**Lecturer.** Here is the problem. A nickel brush presses its flat end against the flat face of a nickel rotor.

| Quantity | Value |
|---|---|
| Spring stiffness $k$ | 50 N/m |
| Initial load $N_0$ | 10⁻⁵ N |
| Contact area $A$ | 4 µm² |
| Distance $r$ from rotor axis to contact centre | 50 µm |
| Number of turns $n$ | 4000 |
| Wear coefficient $K$ (assumed) | 10⁻¹³ m²/N |

Here $K$ is the volume removed per unit load and unit sliding distance. Find:

1. the wear depth $h$ and the load $N$ after $n$ turns;
2. the depth that $h$ approaches under unlimited sliding;
3. the number of turns after which the load has fallen to one tenth of $N_0$.

**Student.** What may I assume about the contact?

**Lecturer.** The spring is linear, its base is fixed, and it supplies the whole normal load. Brush and rotor are rigid. Only the brush wears, evenly over a constant area $A$, and the debris leaves the contact. Each turn counts as a sliding distance $2\pi r$ for the whole contact face.

**Student.** Then why not multiply? The volume is $KN_0x$, so the depth is $KN_0x/A$.

**Lecturer.** Try it. The sliding distance is $x=2\pi r n$ = 1.26 m, and your formula gives a depth of 314 nm. What load does the spring then supply?

**Student.** The brush has shortened by $h$, so the spring has relaxed by $h$:

$$N=N_0-kh .$$

That gives −5.71 × 10⁻⁶ N. A negative load would mean that the spring pulls the brush away from the rotor.

**Lecturer.** So a constant load contradicts the spring law. Apply Archard's law to a short slide $dx$, over which the load is $N$:

$$A\,dh=KN\,dx .$$

Differentiate the spring law and insert this:

$$\frac{dN}{dx}=-k\frac{dh}{dx}=-\frac{Kk}{A}N=-\frac{N}{\lambda},\qquad \lambda=\frac{A}{Kk}.$$

**Student.** Now you'll divide by $N$. What if $N$ is zero somewhere?

**Lecturer.** No division is needed. The product rule gives

$$\frac{d}{dx}\left(N e^{x/\lambda}\right)=\left(\frac{dN}{dx}+\frac{N}{\lambda}\right)e^{x/\lambda}=0 .$$

The bracketed product on the left therefore keeps its initial value $N_0$, and

$$N=N_0e^{-x/\lambda},\qquad h=\frac{N_0-N}{k}=\frac{N_0}{k}\left[1-\exp\left(-\frac{Kkx}{A}\right)\right].$$

The load stays positive at every finite $x$.

**Student.** Does the exponent have a unit?

**Lecturer.** The product $Kk$ has the unit (m²/N)(N/m) = m. Dividing an area by it leaves a length:

$\lambda$ = (4 µm²) / [(10⁻¹³ m²/N)(50 N/m)] = 0.800 m.

The exponent is thus a ratio of two lengths, $x/\lambda$ = (1.26 m)/(0.800 m) = 1.57.

**Student.** For part 2, the exponential tends to zero as $x$ grows, so the depth approaches

$h_\infty=N_0/k$ = (10⁻⁵ N)/(50 N/m) = 200 nm.

This is the initial deflection of the spring, and $K$ has dropped out.

**Lecturer.** Yes: $K$ enters the length $\lambda$ and so affects how quickly the depth approaches this limit, but not the limit itself. Now part 1.

**Student.** The depth is

$h$ = (200 nm)[1 − exp(−1.57)] = 158 nm,

and the remaining load is

$N$ = (10⁻⁵ N) exp(−1.57) = 2.08 × 10⁻⁶ N.

But $k$ stands in the exponent. Doesn't a stiffer spring wear the brush faster?

**Lecturer.** Compare springs at the same $N_0$. The initial rate is $dh/dx=KN_0/A$, which doesn't contain $k$. For later distances, set $u=Kkx/A$ and write

$$h=\frac{KN_0x}{A}\,\frac{1-e^{-u}}{u}=\frac{KN_0x}{A}\int_0^1e^{-us}\,ds .$$

For $s>0$ the integrand falls as $u$ rises, so at fixed $x>0$ a stiffer spring gives a smaller depth. Doubling $k$ here would reduce $h$ from 158 nm to 95.7 nm.

Both wear curves leave the origin along the constant-load line, then bend away from it, the one for the stiffer spring sooner and to a smaller depth. They show $h$ against the number of turns for $k$ = 50 N/m and 100 N/m, with $N_0$ = 10⁻⁵ N, $A$ = 4 µm², $r$ = 50 µm and $K$ = 10⁻¹³ m²/N held fixed. The horizontal line marks the depth that the curve for the softer spring approaches.

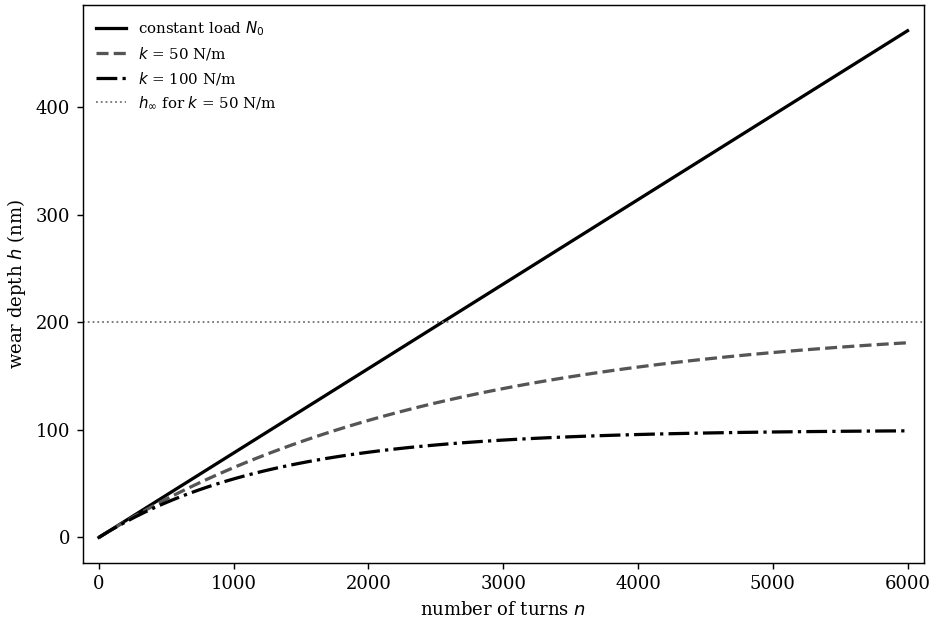

**Student.** Then the stiffer spring also loses its load sooner. For part 3, I set $e^{-x/\lambda}=1/10$ and get

$x_{10}=\lambda\ln 10$ = (0.800 m) ln 10 = 1.84 m.

One turn covers $2\pi r$ = 314 µm, so the number of turns is

$n_{10}=x_{10}/(2\pi r)$ = 5860.

**Lecturer.** At that point the spring has lost nine tenths of its load, so the depth is nine tenths of $h_\infty$, or 180 nm. The answers are:

1. $h$ = 158 nm and $N$ = 2.08 × 10⁻⁶ N;
2. $h_\infty$ = 200 nm;
3. $n_{10}$ = 5860 turns.

**Student.** Are these wear results for nickel?

**Lecturer.** Parts 1 and 3 rest on the assumed $K$, so they belong to the model. Part 2 needs $N_0$, $k$ and the stated premises, but no value of $K$ beyond $K>0$.